\section*{Appendix: The elastic-deflection averaging kernel and its cutoff dependence}

\subsection*{Premises and conventions}

The effective pattern density in chemical-mechanical polishing is a weighted average of the layout density around a point. The model treated here takes the weight from the elastic deflection of the pad and rests on four premises.

\begin{enumerate}
\item The pad is a homogeneous, isotropic, linearly elastic half-space with Young's modulus $E_{\mathrm p}$ and Poisson ratio $\nu$. Strains are small and the surface carries no shear traction. Boussinesq's solution then gives the surface displacement at distance $s$ from a normal point force $P$ as
\begin{equation}
u(s)=\frac{P}{\pi E^{*}s},\qquad E^{*}=\frac{E_{\mathrm p}}{1-\nu^{2}},
\label{eq:point}
\end{equation}
counted positive into the pad and measured relative to the material at infinity.

\item The averaging kernel is the deflection $w(r)$ at distance $r$ from the centre of a disc of radius $a$ that carries a uniform pressure $q$. The radius $a$ is a parameter of the model.

\item The local density $\rho(\mathbf r)$ is the raised fraction of the wafer area. The effective density at $\mathbf r_0$ is its average with weight $w$ over a stated region. For a circular region of cutoff radius $R\ge a$,
\begin{equation}
\rho_{\mathrm{eff}}(\mathbf r_0;R)=\frac{1}{I(R)}\int_{r<R}w(r)\,\rho(\mathbf r_0+\mathbf r)\,d^{2}r,
\qquad I(R)=2\pi\int_0^R w(r)\,r\,dr .
\label{eq:def}
\end{equation}

\item Raised features have vertical walls, so $\rho$ stays constant while they are polished. As long as a step remains, the recessed areas carry no load and the raised areas carry the pressure $p/\rho_{\mathrm{eff}}$, where $p$ is the nominal pressure and $\rho_{\mathrm{eff}}>0$. The removal rate obeys Preston's law at fixed sliding speed and is therefore proportional to pressure.
\end{enumerate}

The complete elliptic integrals are written in terms of the parameter $m$, the square of the modulus:
\begin{equation}
\mathsf K(m)=\int_0^{\pi/2}\frac{d\theta}{\Delta},\qquad
\mathsf E(m)=\int_0^{\pi/2}\Delta\,d\theta,\qquad
\Delta=\sqrt{1-m\sin^{2}\theta}.
\end{equation}
Dimensionless forms of the kernel and of its area integral are defined by
\begin{equation}
w(r)=\frac{qa}{E^{*}}\,g(x),\qquad
I(R)=\frac{2\pi qa^{3}}{E^{*}}\,J(X),\qquad
J(X)=\int_0^X g(x)\,x\,dx,
\label{eq:scale}
\end{equation}
with $x=r/a$ and $X=R/a$.

\subsection*{Deflection under a uniformly loaded disc}

By linearity, $w$ is the sum of the displacements \eqref{eq:point} due to the forces on all area elements of the disc. Take polar coordinates $(s,\varphi)$ centred on the field point, with $\varphi$ measured from the direction of the disc centre. An element carries the force $q\,s\,ds\,d\varphi$, and its factor $s$ cancels the $1/s$ in Eq.~\eqref{eq:point}. The integral over $s$ along a line through the field point is thus the length of the chord that the disc cuts from that line. The line passes the centre at distance $r|\sin\varphi|$, so
\begin{equation}
w(r)=\frac{q}{\pi E^{*}}\int 2\sqrt{a^{2}-r^{2}\sin^{2}\varphi}\;d\varphi ,
\label{eq:chord}
\end{equation}
where the integral covers those $\varphi$ between $-\pi/2$ and $\pi/2$ for which the line meets the disc.

For $r\le a$ every line meets the disc. The integrand is even in $\varphi$, and therefore
\begin{equation}
g(x)=\frac{4}{\pi}\int_0^{\pi/2}\sqrt{1-x^{2}\sin^{2}\varphi}\;d\varphi
=\frac{4}{\pi}\,\mathsf E(x^{2}),\qquad x\le1 .
\label{eq:inner}
\end{equation}
Since $\mathsf E(0)=\pi/2$ and $\mathsf E(1)=1$, the centre and edge deflections are
\begin{equation}
w(0)=\frac{2qa}{E^{*}},\qquad w(a)=\frac{4qa}{\pi E^{*}},\qquad
\frac{w(0)}{w(a)}=\frac{\pi}{2}.
\label{eq:ratio}
\end{equation}

For $r>a$ the line meets the disc when $x|\sin\varphi|\le1$. Substitute $x\sin\varphi=\sin\theta$. The square root in Eq.~\eqref{eq:chord} becomes $a\cos\theta$, and $d\varphi=\cos\theta\,d\theta/\sqrt{x^{2}-\sin^{2}\theta}$, which gives
\begin{equation}
g(x)=\frac{4}{\pi}\int_0^{\pi/2}\frac{\cos^{2}\theta\;d\theta}{\sqrt{x^{2}-\sin^{2}\theta}}
=\frac{4x}{\pi}\left[\mathsf E(x^{-2})-(1-x^{-2})\,\mathsf K(x^{-2})\right],\qquad x>1 .
\label{eq:outer}
\end{equation}
The second form follows from $m\cos^{2}\theta=\Delta^{2}-(1-m)$ with $m=x^{-2}$. As $x\to1$ the first form tends to $4/\pi$, so the kernel is continuous at the edge of the disc.

\subsection*{The far tail}

Let $c_n=4^{-n}\binom{2n}{n}$. The binomial series is $1/\Delta=\sum_n c_n m^{n}\sin^{2n}\theta$, and it converges uniformly in $\theta$ for $m<1$. Wallis's integral of $\sin^{2n}\theta$ over a quarter period equals $\pi c_n/2$, and $c_n-c_{n+1}=c_n/(2n+2)$. Writing $\cos^{2}\theta=1-\sin^{2}\theta$ then yields
\begin{equation}
\frac{4}{\pi}\int_0^{\pi/2}\cos^{2}\theta\,\sin^{2n}\theta\;d\theta=\frac{c_n}{n+1}.
\label{eq:moments}
\end{equation}
Integrating Eq.~\eqref{eq:outer} term by term gives, for $r>a$,
\begin{equation}
w(r)=\frac{qa^{2}}{E^{*}r}\sum_{n=0}^{\infty}\frac{c_n^{2}}{n+1}\left(\frac{a}{r}\right)^{2n}
=\frac{qa^{2}}{E^{*}r}\left(1+\frac{a^{2}}{8r^{2}}+\frac{3a^{4}}{64r^{4}}+\cdots\right).
\label{eq:tail}
\end{equation}
The leading term $qa^{2}/(E^{*}r)$ is Eq.~\eqref{eq:point} for the total load $P=\pi a^{2}q$. All terms are positive, so $g(x)>1/x$ outside the disc.

\subsection*{Area integral}

Split $J$ at $x=1$. Both integrands are positive, so the order of the radial and angular integrations may be exchanged. For the inner part, Eq.~\eqref{eq:inner} gives
\begin{equation}
J(1)=\frac{4}{\pi}\int_0^{\pi/2}\frac{1-\cos^{3}\varphi}{3\sin^{2}\varphi}\,d\varphi
=\frac{4}{3\pi}\int_0^{\pi/2}\left(\cos\varphi+\frac{1}{1+\cos\varphi}\right)d\varphi
=\frac{8}{3\pi},
\label{eq:Jone}
\end{equation}
because each term in the bracket integrates to one. For the outer part, the first form of Eq.~\eqref{eq:outer} gives
\begin{equation}
J(X)-J(1)=\frac{4}{\pi}\int_0^{\pi/2}\cos^{2}\theta\left(\sqrt{X^{2}-\sin^{2}\theta}-\cos\theta\right)d\theta .
\end{equation}
The integral of $\cos^{3}\theta$ is $2/3$, so the last term contributes $-8/(3\pi)$ and cancels $J(1)$. Hence
\begin{equation}
J(X)=\frac{4}{\pi}\int_0^{\pi/2}\cos^{2}\theta\,\sqrt{X^{2}-\sin^{2}\theta}\;d\theta,\qquad X\ge1 .
\label{eq:Jint}
\end{equation}
To reduce this to elliptic integrals, set $m=X^{-2}$ and use the identity
\begin{equation}
3m\,\Delta\cos^{2}\theta=(1+m)\Delta-\frac{1-m}{\Delta}
+m\,\frac{d}{d\theta}\left(\Delta\sin\theta\cos\theta\right),
\end{equation}
which is verified by carrying out the derivative. The product $\Delta\sin\theta\cos\theta$ vanishes at both limits, leaving
\begin{equation}
J(X)=\frac{4X}{3\pi}\left[(X^{2}+1)\,\mathsf E(X^{-2})-(X^{2}-1)\,\mathsf K(X^{-2})\right],\qquad X>1 .
\label{eq:Jclosed}
\end{equation}

The growth of $J$ follows from Eq.~\eqref{eq:Jint}. For $0\le z\le1$ one has $1-z\le\sqrt{1-z}\le1-z/2$. With $z=\sin^{2}\theta/X^{2}$ and the moments \eqref{eq:moments},
\begin{equation}
X-\frac{1}{4X}\le J(X)\le X-\frac{1}{8X}.
\label{eq:bounds}
\end{equation}
Expanding the square root instead, and using the same moments, gives
\begin{equation}
I(R)=\frac{2\pi qa^{2}R}{E^{*}}\left(1-\frac{a^{2}}{8R^{2}}-\frac{a^{4}}{64R^{4}}-\cdots\right).
\label{eq:linear}
\end{equation}
The area integral thus grows linearly with the cutoff radius for $R\gg a$ and has no finite limit. The normalised weight $w(r)/I(R)$ tends to zero at every fixed $r$ as $R\to\infty$. A normalised kernel therefore requires a truncation, and that truncation is part of the definition of $\rho_{\mathrm{eff}}$.

\subsection*{Dependence of the effective density on the cutoff}

The factor $q/E^{*}$ cancels in Eq.~\eqref{eq:def}, so the normalised kernel is fixed by the two lengths $a$ and $R$. The fraction of its weight within a radius $b\le R$ is
\begin{equation}
f=\frac{J(b/a)}{J(R/a)} .
\label{eq:fraction}
\end{equation}
Define the planarisation length $L$ as the radius for which $f=1/2$. It is unique because $J$ increases strictly. For $R\gg a$, Eq.~\eqref{eq:linear} turns this condition into $L-a^{2}/(8L)=R/2-a^{2}/(16R)$, up to terms of order $a^{4}/R^{3}$. Inserting the leading solution $L=R/2$ in the correction term gives
\begin{equation}
L=\frac{R}{2}+\frac{3a^{2}}{16R}+O\!\left(\frac{a^{4}}{R^{3}}\right).
\label{eq:length}
\end{equation}
To leading order this length is set by the cutoff and is independent of the disc radius.

Let $\bar\rho(r)$ be the mean of $\rho$ on the circle of radius $r$ about $\mathbf r_0$. The integral of $w\rho$ in Eq.~\eqref{eq:def} equals $2\pi\int_0^R w\,\bar\rho\,r\,dr$. Wherever $\bar\rho$ is continuous, the quotient rule gives
\begin{equation}
\frac{\partial\rho_{\mathrm{eff}}}{\partial\ln R}=\gamma\left[\bar\rho(R)-\rho_{\mathrm{eff}}\right],
\qquad
\gamma=\frac{X^{2}g(X)}{J(X)}=1+\frac{1}{4X^{2}}+O(X^{-4}).
\label{eq:sens}
\end{equation}
Since $g(X)>1/X$ and $J(X)<X$, the coefficient $\gamma$ exceeds one for every $X>1$. However distant the cutoff, a small fractional increase of $R$ moves $\rho_{\mathrm{eff}}$ towards the density on the rim by at least that fraction of their difference, to first order.

For a square die of side $D\ge2a$, with the kernel centred on the die and cut at its edge, the cutoff radius depends on direction. In each of the eight equivalent sectors it is $D/(2\cos\psi)$ with $0\le\psi\le\pi/4$. Averaging over direction replaces $J(X)$ in the normalisation by
\begin{equation}
J_{\mathrm{sq}}=\frac{4}{\pi}\int_0^{\pi/4}J\!\left(\frac{X_D}{\cos\psi}\right)d\psi
=\frac{4\ln(1+\sqrt2)}{\pi}\,X_D-\frac{\sqrt2}{4\pi X_D}+O(X_D^{-3}),
\label{eq:square}
\end{equation}
where $X_D=D/(2a)$. The expansion uses Eq.~\eqref{eq:linear} and the sector integrals of $\sec\psi$ and $\cos\psi$, which are $\ln(1+\sqrt2)$ and $\sqrt2/2$. The growth is again linear, with a coefficient that depends on the shape of the cut.

\subsection*{Step-height reduction}

Let $v_0$ be the removal rate of an unpatterned film at pressure $p$. By the fourth premise the raised areas recede at $v_0/\rho_{\mathrm{eff}}$ while the recessed areas are not polished. A step of initial height $h_0$ therefore decreases linearly and vanishes at the time $t_{\mathrm p}$:
\begin{equation}
h(t)=h_0-\frac{v_0t}{\rho_{\mathrm{eff}}}\quad(0\le t\le t_{\mathrm p}),
\qquad t_{\mathrm p}=\frac{\rho_{\mathrm{eff}}\,h_0}{v_0}.
\label{eq:time}
\end{equation}
Consider the centre of a circular block of radius $b$ and density $\rho_1$ that lies within the cut, with density $\rho_0$ elsewhere in the cut. Splitting the average into block and surroundings gives
\begin{equation}
\rho_{\mathrm{eff}}=\rho_0+(\rho_1-\rho_0)\,f ,
\label{eq:block}
\end{equation}
with $f$ from Eq.~\eqref{eq:fraction}, or with $J_{\mathrm{sq}}$ as its denominator for the square cut. For an isolated block, its contribution to $\rho_{\mathrm{eff}}$ and to $t_{\mathrm p}$ falls as $1/R$ at large $R$.

\subsection*{Numerical illustration}

Take a square die of side $D=20$~mm, repeated at pitch $D$. The following are assumed parameters of a model system: a disc radius $a=2$~mm, a central block with $b=4$~mm and $\rho_1=0.8$, a background $\rho_0=0.3$, an initial step $h_0=600$~nm and a blanket rate $v_0=4$~nm/s. The results are those of this model.

At the midpoint of a die edge, Eq.~\eqref{eq:outer} puts the kernel at 10.1\% of its central value, and Eq.~\eqref{eq:sens} gives $\gamma=1.01$ for the circle through that point. The block has $J(b/a)=1.935$. The table compares the cut at the die edge with cuts on the inscribed and circumscribed circles, using Eqs.~\eqref{eq:Jclosed}, \eqref{eq:time} and \eqref{eq:block} and the integral in Eq.~\eqref{eq:square}. The blocks of neighbouring dies begin at a distance of 16.0~mm, outside all three cuts.

\begin{center}
\begin{tabular}{lcccc}
\hline
Cut & $J$ or $J_{\mathrm{sq}}$ & $f$ & $\rho_{\mathrm{eff}}$ & $t_{\mathrm p}$ (s)\\
\hline
Circle, $R=10.0$ mm & 4.975 & 0.389 & 0.495 & 74.2\\
Die edge & 5.588 & 0.346 & 0.473 & 71.0\\
Circle, $R=14.1$ mm & 7.053 & 0.274 & 0.437 & 65.6\\
\hline
\end{tabular}
\end{center}

With the kernel cut at the die edge, the step at the die centre vanishes after 71.0~s. Moving the cut from the inscribed to the circumscribed circle raises the planarisation length, found by solving $f=1/2$, from 5.08~mm to 7.12~mm and shortens $t_{\mathrm p}$ by 8.6~s. Halving the disc radius with the cut held at the die edge lengthens $t_{\mathrm p}$ by 0.58~s, less than a tenth of the change produced by moving the cut.

The cutoff radius $R$ is varied in the figure from the block radius $b=4$~mm to 16~mm, where the neighbouring blocks begin, and $t_{\mathrm p}$ at the die centre is plotted for circular cuts with $a=2$~mm and $a=1$~mm, the other parameters being held at the values above. The time starts at 120~s, where the cut contains only the block, and falls throughout as more background enters the average, passing the value for the cut at the die edge between the inscribed and circumscribed circles. The two curves nearly coincide, so $t_{\mathrm p}$ depends far more on the cutoff than on the disc radius.

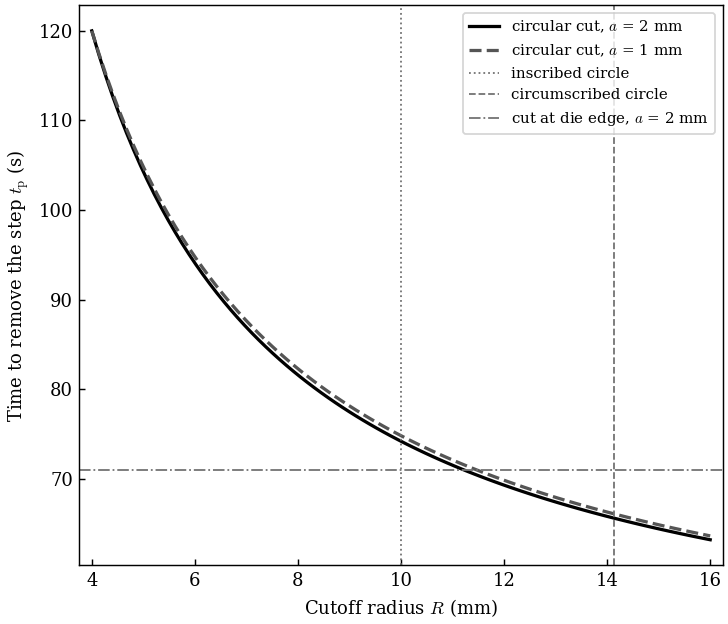

